# A positive inner product for the Klein–Gordon equation in a periodic box

## Setting and statement

We take a free complex scalar field of mass $m>0$ in one space dimension, periodic with length $L$, and set $\hbar=c=1$. The Klein–Gordon equation reads

$$\partial_t^2\phi+D\phi=0,\qquad D=-\partial_x^2+m^2. \tag{1}$$

Brackets denote the ordinary product $\langle f|g\rangle=\int_0^L f^*g\,dx$. A dagger denotes the adjoint with respect to this product, or the conjugate transpose of a matrix. The functions $e_n=L^{-1/2}e^{ik_nx}$, with $k_n=2\pi n/L$ and integer $n$, are orthonormal eigenfunctions of $D$ with eigenvalues $\omega_n^2$, where

$$\omega_n=\sqrt{k_n^2+m^2}\ \ge m>0 .$$

The power $D^s$ is defined as the operator that multiplies $e_n$ by $\omega_n^{2s}$. Unless stated otherwise, a solution is a finite sum of modes. A time dependence $e^{-i\omega_nt}$ is called positive frequency, and $e^{+i\omega_nt}$ negative frequency.

For two solutions we define the Klein–Gordon product

$$(\phi_1,\phi_2)_{\rm KG}=\frac{i}{2m}\Big[\langle\phi_1|\partial_t\phi_2\rangle-\langle\partial_t\phi_1|\phi_2\rangle\Big] \tag{2}$$

and the form

$$(\phi_1,\phi_2)_+=\frac{1}{2m}\Big[\langle\phi_1|D^{1/2}|\phi_2\rangle+\langle\partial_t\phi_1|D^{-1/2}|\partial_t\phi_2\rangle\Big]. \tag{3}$$

The common factor $1/2m$ is a normalisation convention. The result has four parts.

1. The form (3) is conserved and positive definite.
2. It equals the Klein–Gordon product on the positive-frequency branch and minus that product on the negative-frequency branch. The two branches are orthogonal in both forms.
3. When (1) is written as $i\partial_t\Psi=H\Psi$, the form (3) is given by a positive operator $\eta_+$ with $H^\dagger=\eta_+H\eta_+^{-1}$.
4. On the infinite line the form is invariant under Lorentz boosts. In the box it is the flux of a conserved vector current through a curve that winds once around the box, and every inertial observer finds the same flux.

## Pseudo-Hermiticity is a conservation law

An operator $H$ is called pseudo-Hermitian if there is an invertible Hermitian operator $\eta$, called a metric, such that

$$H^\dagger=\eta H\eta^{-1}. \tag{4}$$

Let $H$ and $\eta$ be time-independent matrices, and let $\Psi_1$ and $\Psi_2$ solve $i\partial_t\Psi=H\Psi$. Then

$$\frac{d}{dt}\,\Psi_1^\dagger\eta\Psi_2=i\,\Psi_1^\dagger\big(H^\dagger\eta-\eta H\big)\Psi_2 .$$

Initial values are arbitrary, so (4) is equivalent to the conservation of $\Psi_1^\dagger\eta\Psi_2$ for all pairs of solutions. Finding a conserved inner product therefore means finding a positive-definite solution $\eta$ of (4).

## The smallest model: one mode

### The two-by-two Hamiltonian

Because $D$ is diagonal in the basis $e_n$, the modes evolve independently. We keep one of them, write $\phi=q(t)\,e_n(x)$ and drop the index on $k$ and $\omega$. Equation (1) becomes

$$\ddot q+\omega^2q=0 .$$

The solution space has two complex dimensions, one for each sign of the frequency. No smaller space can contain both branches.

We use the two-component variables

$$\Psi=\begin{pmatrix}u\\v\end{pmatrix},\qquad u=\frac12\Big(q+\frac{i\dot q}{m}\Big),\qquad v=\frac12\Big(q-\frac{i\dot q}{m}\Big), \tag{5}$$

so that $q=u+v$ and $i\dot q=m(u-v)$. Differentiating (5) and inserting $\ddot q=-\omega^2q$ gives $i\dot\Psi=H\Psi$ with

$$H=\begin{pmatrix}m+K&K\\-K&-m-K\end{pmatrix},\qquad K=\frac{\omega^2-m^2}{2m}=\frac{k^2}{2m}. \tag{6}$$

For $k\ne0$ this matrix is not Hermitian, so the ordinary norm $\Psi^\dagger\Psi$ is not conserved for a general solution. Its trace vanishes and $H^2=[(m+K)^2-K^2]\,\mathbb 1=\omega^2\,\mathbb 1$, so its eigenvalues are the real numbers $\pm\omega$.

### Diagonalisation

Define a parameter $\theta\ge0$ by $e^\theta=\omega/m$. Then

$$\cosh\theta=\frac{\omega^2+m^2}{2m\omega}=\frac{m+K}{\omega},\qquad \sinh\theta=\frac{\omega^2-m^2}{2m\omega}=\frac K\omega .$$

The Pauli matrices

$$\sigma_1=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad\sigma_3=\begin{pmatrix}1&0\\0&-1\end{pmatrix}$$

square to the identity and anticommute. Hence $e^{\theta\sigma_1}=\cosh\theta+\sigma_1\sinh\theta$ and $\sigma_3e^{\theta\sigma_1}=e^{-\theta\sigma_1}\sigma_3$. With the Hermitian matrix $\rho=e^{\theta\sigma_1/2}$, the Hamiltonian (6) becomes

$$H=\omega\,\sigma_3e^{\theta\sigma_1}=\rho^{-1}(\omega\sigma_3)\,\rho . \tag{7}$$

The column $\rho\Psi$ thus evolves with the diagonal Hamiltonian $\omega\sigma_3$. The general solution has two constant amplitudes $A$ and $B$:

$$\rho\Psi(t)=\begin{pmatrix}Ae^{-i\omega t}\\Be^{i\omega t}\end{pmatrix},\qquad q(t)=\sqrt{\frac m\omega}\,\big(Ae^{-i\omega t}+Be^{i\omega t}\big). \tag{8}$$

The second formula follows from $q=u+v$, because the row $(1,1)$ is a left eigenvector of $\rho^{-1}$ with eigenvalue $e^{-\theta/2}=\sqrt{m/\omega}$.

### All metrics of the mode

Since $\rho$ is Hermitian and invertible, any Hermitian matrix can be written as $\eta=\rho M\rho$ with $M$ Hermitian. From (7),

$$H^\dagger\eta-\eta H=\omega\,\rho\,(\sigma_3M-M\sigma_3)\,\rho .$$

Condition (4) therefore says that $M$ commutes with $\sigma_3$, which makes $M={\rm diag}(\mu_+,\mu_-)$ with real, nonzero entries. Using $\rho\sigma_3\rho=\sigma_3$, we obtain the complete family of metrics and their conserved forms:

$$\eta=\frac{\mu_++\mu_-}{2}\,e^{\theta\sigma_1}+\frac{\mu_+-\mu_-}{2}\,\sigma_3,\qquad \Psi_1^\dagger\eta\Psi_2=\mu_+A_1^*A_2+\mu_-B_1^*B_2 . \tag{9}$$

Here the subscripts 1 and 2 label the two solutions.

**The Klein–Gordon product.** The choice $\mu_+=1$, $\mu_-=-1$ gives $\eta=\sigma_3$. Inserting (5),

$$\Psi_1^\dagger\sigma_3\Psi_2=\frac{i}{2m}\big(q_1^*\dot q_2-\dot q_1^*q_2\big)=A_1^*A_2-B_1^*B_2 . \tag{10}$$

This is (2) for one mode. It is indefinite, since a solution with $|B|>|A|$ has a negative product with itself.

**The positive product.** The metric (9) is positive definite when both weights are positive, so conservation and positivity leave two free numbers. We fix them by requiring that $C=\sigma_3\eta$, the matrix that converts the Klein–Gordon product into the new one, satisfy $C^2=\mathbb 1$. Since $C=\rho^{-1}\sigma_3M\rho$, we have $C^2=\rho^{-1}M^2\rho$, and the positive solution is $\mu_+=\mu_-=1$. The metric is

$$\eta_+=\rho^2=e^{\theta\sigma_1}=\frac12\begin{pmatrix}\frac\omega m+\frac m\omega&\frac\omega m-\frac m\omega\\ \frac\omega m-\frac m\omega&\frac\omega m+\frac m\omega\end{pmatrix}. \tag{11}$$

Its eigenvectors are $(1,1)^T$ and $(1,-1)^T$, with the positive eigenvalues $\omega/m$ and $m/\omega$. Expanding in these eigenvectors gives

$$\Psi_1^\dagger\eta_+\Psi_2=\frac{\omega}{2m}(u_1+v_1)^*(u_2+v_2)+\frac{m}{2\omega}(u_1-v_1)^*(u_2-v_2).$$

With $u+v=q$ and $u-v=i\dot q/m$ this becomes

$$\Psi_1^\dagger\eta_+\Psi_2=\frac1{2m}\Big(\omega\,q_1^*q_2+\frac{\dot q_1^*\dot q_2}{\omega}\Big)=A_1^*A_2+B_1^*B_2 . \tag{12}$$

This is (3) for one mode. The weights $\omega$ and $1/\omega$ are the eigenvalues of $D^{1/2}$ and $D^{-1/2}$, and they enter as the two eigenvalues of the metric.

Equations (10) and (12) differ in the sign of the negative-frequency term. By (7), the matrix that produces this sign is

$$C=\sigma_3\eta_+=\frac H\omega ,$$

which is $+1$ on the positive branch and $-1$ on the negative branch. Parts 1 to 3 of the result are now established for one mode.

## The mode in numbers

For the model particle we assume a rest energy of 1 MeV, and we assume a box in which the mode $n=1$ has $\omega/m=2$. Its wave number is then $k=1.73\,m$, and with $\hbar$ and $c$ restored the box length is 0.716 pm. The parameter of the mode is $\theta=0.693$, and the two matrices are

$$H=m\begin{pmatrix}2.50&1.50\\-1.50&-2.50\end{pmatrix},\qquad\eta_+=\begin{pmatrix}1.25&0.750\\0.750&1.25\end{pmatrix}.$$

The eigenvalues of $H$ are $\pm$2 MeV, and those of $\eta_+$ are 0.500 and 2.

We start from $\Psi(0)=(1,0)^T$, that is, $q(0)=1$ and $\dot q(0)=-im$. Because $H^2=\omega^2\,\mathbb 1$, the propagator is $e^{-iHt}=\cos\omega t-i(H/\omega)\sin\omega t$, and

$$u=\cos\omega t-i\cosh\theta\,\sin\omega t,\qquad v=i\sinh\theta\,\sin\omega t . \tag{13}$$

The three quadratic forms of this solution are

$$\Psi^\dagger\Psi=|u|^2+|v|^2=1+2\sinh^2\theta\,\sin^2\omega t,$$

$$\Psi^\dagger\sigma_3\Psi=|u|^2-|v|^2=1,$$

$$\Psi^\dagger\eta_+\Psi=\cosh\theta\;\Psi^\dagger\Psi+2\sinh\theta\;{\rm Re}(u^*v)=\cosh\theta .$$

In the last line ${\rm Re}(u^*v)=-\sinh\theta\cosh\theta\,\sin^2\omega t$, so the off-diagonal entries of the metric cancel the oscillation of the ordinary norm. The table evaluates each form from the components (13).

| $\omega t$ | $\lvert u\rvert^2$ | $\lvert v\rvert^2$ | $2\,{\rm Re}(u^*v)$ | $\Psi^\dagger\Psi$ | $\Psi^\dagger\sigma_3\Psi$ | $\Psi^\dagger\eta_+\Psi$ |
|---|---|---|---|---|---|---|
| $0$ | 1.0000 | 0 | 0 | 1.0000 | 1.0000 | 1.2500 |
| $1/2$ | 1.1293 | 0.1293 | -0.4310 | 1.2586 | 1.0000 | 1.2500 |
| $1$ | 1.3983 | 0.3983 | -1.3276 | 1.7966 | 1.0000 | 1.2500 |
| $\pi/2$ | 1.5625 | 0.5625 | -1.8750 | 2.1250 | 1.0000 | 1.2500 |

The ordinary norm oscillates between 1 and 2.125 with the period $\pi/\omega$, which is 1.03 × 10⁻²¹ s in this model.

The plot below follows the three forms of the solution (13) over one period $2\pi/\omega$ of the mode, at fixed $\omega/m=2$. The ordinary norm goes through two full oscillations, while the Klein–Gordon form stays at 1 and the positive form stays at $\cosh\theta=1.25$.

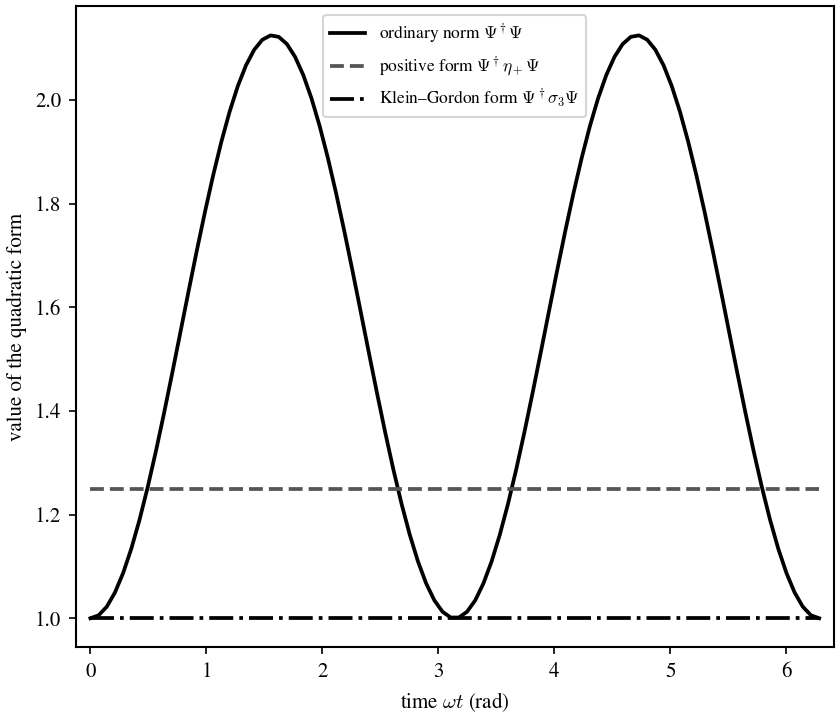

The branch amplitudes follow from (8) at $t=0$: $A=\cosh(\theta/2)$ and $B=\sinh(\theta/2)$. Thus $|A|^2=1.125$ and $|B|^2=0.125$, whose difference and sum reproduce the last two columns. A state with a vanishing lower component at one instant therefore contains both frequencies when $k\ne0$.

Dividing by the positive norm gives branch weights $P_+=0.900$ and $P_-=0.100$, which are non-negative and add up to one. Since (7) and (11) give $\eta_+H=\omega\sigma_3$, the mean value of $H$ in the positive product is

$$\frac{\Psi^\dagger\eta_+H\Psi}{\Psi^\dagger\eta_+\Psi}=\omega\,(P_+-P_-)=\frac{\omega}{\cosh\theta},$$

or 1.60 MeV.

## From one mode to the whole box

For $\phi=\sum_nq_n(t)\,e_n(x)$ we apply (5) to the field itself. Replacing $\omega$ by $D^{1/2}$ in (6) and (11) gives

$$H=\frac1{2m}\begin{pmatrix}D+m^2&D-m^2\\m^2-D&-D-m^2\end{pmatrix},\qquad\eta_+=\frac12\begin{pmatrix}X+X^{-1}&X-X^{-1}\\X-X^{-1}&X+X^{-1}\end{pmatrix},$$

where $X=D^{1/2}/m$. Both operators are block diagonal, with one block of the form already solved for each $n$. The relation $H^\dagger=\eta_+H\eta_+^{-1}$ holds in every block, and hence on all finite mode sums. Orthonormality of the $e_n$ turns (10) and (12) into

$$(\phi_1,\phi_2)_{\rm KG}=\sum_n\big(A_{1n}^*A_{2n}-B_{1n}^*B_{2n}\big),$$

$$(\phi_1,\phi_2)_+=\langle\Psi_1|\eta_+\Psi_2\rangle=\sum_n\big(A_{1n}^*A_{2n}+B_{1n}^*B_{2n}\big). \tag{14}$$

The amplitudes are constants, so both sums are conserved. The second is positive for every nonzero solution, and neither has a term that couples an $A$ to a $B$. This proves parts 1 to 3 in the box.

On the field, the sign of the frequency acts as

$$C\phi=iD^{-1/2}\partial_t\phi , \tag{15}$$

since this operator sends $(A_n,B_n)$ to $(A_n,-B_n)$. Equation (1) gives $\partial_tC\phi=-iD^{1/2}\phi$, and insertion in (2) expresses the second part of the result in one identity:

$$(\phi_1,\phi_2)_+=(\phi_1,C\phi_2)_{\rm KG}. \tag{16}$$

| Object | One mode | Whole box |
|---|---|---|
| Spectrum of $H$ | $\pm\omega$ | $\pm\omega_n$ for all $n$ |
| Hermitian form of $H$ | $\omega\sigma_3$ | $D^{1/2}\sigma_3$ |
| Eigenvalues of $\eta_+$ | $\omega/m$ and $m/\omega$ | $\omega_n/m$ and $m/\omega_n$ |
| Sign operator $C$ | $H/\omega$ | $HD^{-1/2}$ |
| Positive norm squared | $\lvert A\rvert^2+\lvert B\rvert^2$ | $\sum_n(\lvert A_n\rvert^2+\lvert B_n\rvert^2)$ |

The model and the whole box differ in boundedness. Since $\omega_n$ grows without limit, $\eta_+$ and its inverse are both unbounded with respect to the ordinary product. We therefore complete the finite mode sums in the norm (14). The completion is the Hilbert space of square-summable sequences $(A_n,B_n)$, on which time evolution multiplies each entry by a phase and is unitary.

### A nonzero solution with zero Klein–Gordon norm

We add to the solution (13) in the mode $n=1$ a negative-frequency wave in the mode $n=0$, with $B_0=1$. With $k$ and $\omega$ still referring to $n=1$,

$$\phi=\frac1{\sqrt L}\Big[e^{imt}+\Big(\cos\omega t-\frac{im}{\omega}\sin\omega t\Big)e^{ikx}\Big]. \tag{17}$$

The mode sums give

$$(\phi,\phi)_{\rm KG}=-1+1=0,\qquad(\phi,\phi)_+=1+\cosh\theta=2.25.$$

We can compare this with the integral (3) directly. At $t=0$,

$$\sqrt L\,\phi=1+e^{ikx},\qquad\sqrt L\,D^{1/2}\phi=m+\omega e^{ikx},$$

$$\sqrt L\,\partial_t\phi=im\,(1-e^{ikx}),\qquad\sqrt L\,D^{-1/2}\partial_t\phi=i\Big(1-\frac m\omega e^{ikx}\Big).$$

The integrand of (3), including the factor $1/2m$, is then

$$\frac1L\big(1+\cosh\theta+\sinh\theta\;e^{ikx}\big).$$

The oscillating term integrates to zero, leaving $1+\cosh\theta$. The integrand is complex, so the positivity of (3) does not make its integrand a probability density.

## Lorentz invariance

### The sign of the frequency

A boost of rapidity $\zeta$ is the change of coordinates

$$t'=t\cosh\zeta-x\sinh\zeta,\qquad x'=x\cosh\zeta-t\sinh\zeta ,$$

under which the field is a scalar: $\phi'(t',x')=\phi(t,x)$. A plane wave $e^{-i\Omega t+i\kappa x}$ with $\Omega^2=\kappa^2+m^2$ becomes a plane wave with

$$\Omega'=\Omega\cosh\zeta-\kappa\sinh\zeta,\qquad\kappa'=\kappa\cosh\zeta-\Omega\sinh\zeta . \tag{18}$$

These satisfy $\Omega'^2=\kappa'^2+m^2$. Because $|\Omega|>|\kappa|$ and $\cosh\zeta>|\sinh\zeta|$, the frequencies $\Omega'$ and $\Omega$ have the same sign. The operator (15) multiplies each plane wave by this sign, so it commutes with boosts, and $C\phi$ is a scalar solution whenever $\phi$ is.

### In the box

The periodic identification of $(t,x)$ with $(t,x+L)$ becomes the identification of $(t',x')$ with $(t'-L\sinh\zeta,\;x'+L\cosh\zeta)$. For $\zeta\ne0$ the identified points are no longer simultaneous, so a boost is not a symmetry of the box. The covariant statement concerns the current built from $\phi_1$ and $\chi_2=C\phi_2$:

$$J^0=\frac i{2m}\big(\phi_1^*\,\partial_t\chi_2-\partial_t\phi_1^*\,\chi_2\big),\qquad J^1=-\frac i{2m}\big(\phi_1^*\,\partial_x\chi_2-\partial_x\phi_1^*\,\chi_2\big).$$

Both fields are scalars, so $(J^0,J^1)$ transforms like $(t,x)$. Both obey (1), so $\partial_tJ^0+\partial_xJ^1=0$. The differential form $J^0dx-J^1dt$ is therefore closed, and substitution of the boost shows that it equals $J'^0dx'-J'^1dt'$. By (16) and Stokes' theorem,

$$(\phi_1,\phi_2)_+=\oint\big(J^0\,dx-J^1\,dt\big)=\oint\big(J'^0\,dx'-J'^1\,dt'\big) \tag{19}$$

along any smooth closed curve that winds once around the box in the direction of increasing $x$.

For the solution (17) we choose a boost with $\tanh\zeta=0.6$. Its three plane waves transform by (18) as follows.

| Wave | Squared amplitude | $\Omega/m$ | $\kappa/m$ | $\Omega'/m$ | $\kappa'/m$ |
|---|---|---|---|---|---|
| $B_0$ | 1 | −1 | 0 | −1.25 | 0.750 |
| $A_1$ | 1.125 | 2.00 | 1.73 | 1.20 | 0.665 |
| $B_1$ | 0.125 | −2.00 | 1.73 | −3.80 | 3.67 |

Each frequency keeps its sign, and none of the three $\kappa'$ is an integer multiple of $2\pi/L$. The moving observer forms $C\phi'$ from the primed waves and integrates along $t'=-x\sinh\zeta$, $x'=x\cosh\zeta$. For that observer (19) reads $\int_0^L(J'^0\cosh\zeta+J'^1\sinh\zeta)\,dx$.

Numerical integration of (19), with $\phi_1=\phi_2=\phi$ and two chosen curves in the box frame, gives the following values.

| Evaluation | $(\phi,\phi)_+$ |
|---|---|
| Mode sum, $1+\cosh\theta$ | 2.250000 |
| Box frame, straight curve $mt=0.7$ | 2.250000 |
| Box frame, wavy curve $kt=0.5\,\sin kx$ | 2.250000 |
| Moving frame, image of the curve $t=0$ | 2.250000 |

### On the infinite line

On the line the brackets in (3) are integrals over all $x$, and $D^s$ multiplies the Fourier transform by $\omega^{2s}$. We write $k=m\sinh y$ and $\omega=m\cosh y$, so that $dy=dk/\omega$. For smooth amplitudes $a$ and $b$ of compact support, let

$$\phi=\sqrt{\frac m{2\pi}}\int dy\,\big[a(y)\,e^{-iS}+b(y)\,e^{iS}\big],\qquad S=m\,(t\cosh y-x\sinh y).$$

In the convention $\phi=(2\pi)^{-1/2}\int q(k,t)\,e^{ikx}\,dk$, the coefficient $q$ has the form (8) with $A=a(y)/\sqrt\omega$ and $B=b(-y)/\sqrt\omega$. Parseval's theorem and (12) then give

$$(\phi_1,\phi_2)_+=\int dk\,\big(A_1^*A_2+B_1^*B_2\big)=\int dy\,\big(a_1^*a_2+b_1^*b_2\big).$$

In the boosted coordinates $S=m\,[t'\cosh(y-\zeta)-x'\sinh(y-\zeta)]$. The boosted amplitudes are therefore $a'(y)=a(y+\zeta)$ and $b'(y)=b(y+\zeta)$. A shift of $y$ leaves the integral unchanged, which completes part 4.

## The premise of nonzero mass

The derivation uses a free field with $m>0$, which makes every $\omega_n$ positive and $D^{-1/2}$ well defined. For $m=0$ the constant mode of the box obeys $\ddot q=0$, with solutions $q(t)=q(0)+\dot q(0)\,t$. A positive-definite Hermitian form in $(q,\dot q)$ with constant coefficients is at least its smallest eigenvalue times $|q|^2+|\dot q|^2$, and this bound grows without limit when $\dot q(0)\ne0$. No such form is conserved, so the premise $m>0$ cannot be dropped while the constant mode is kept.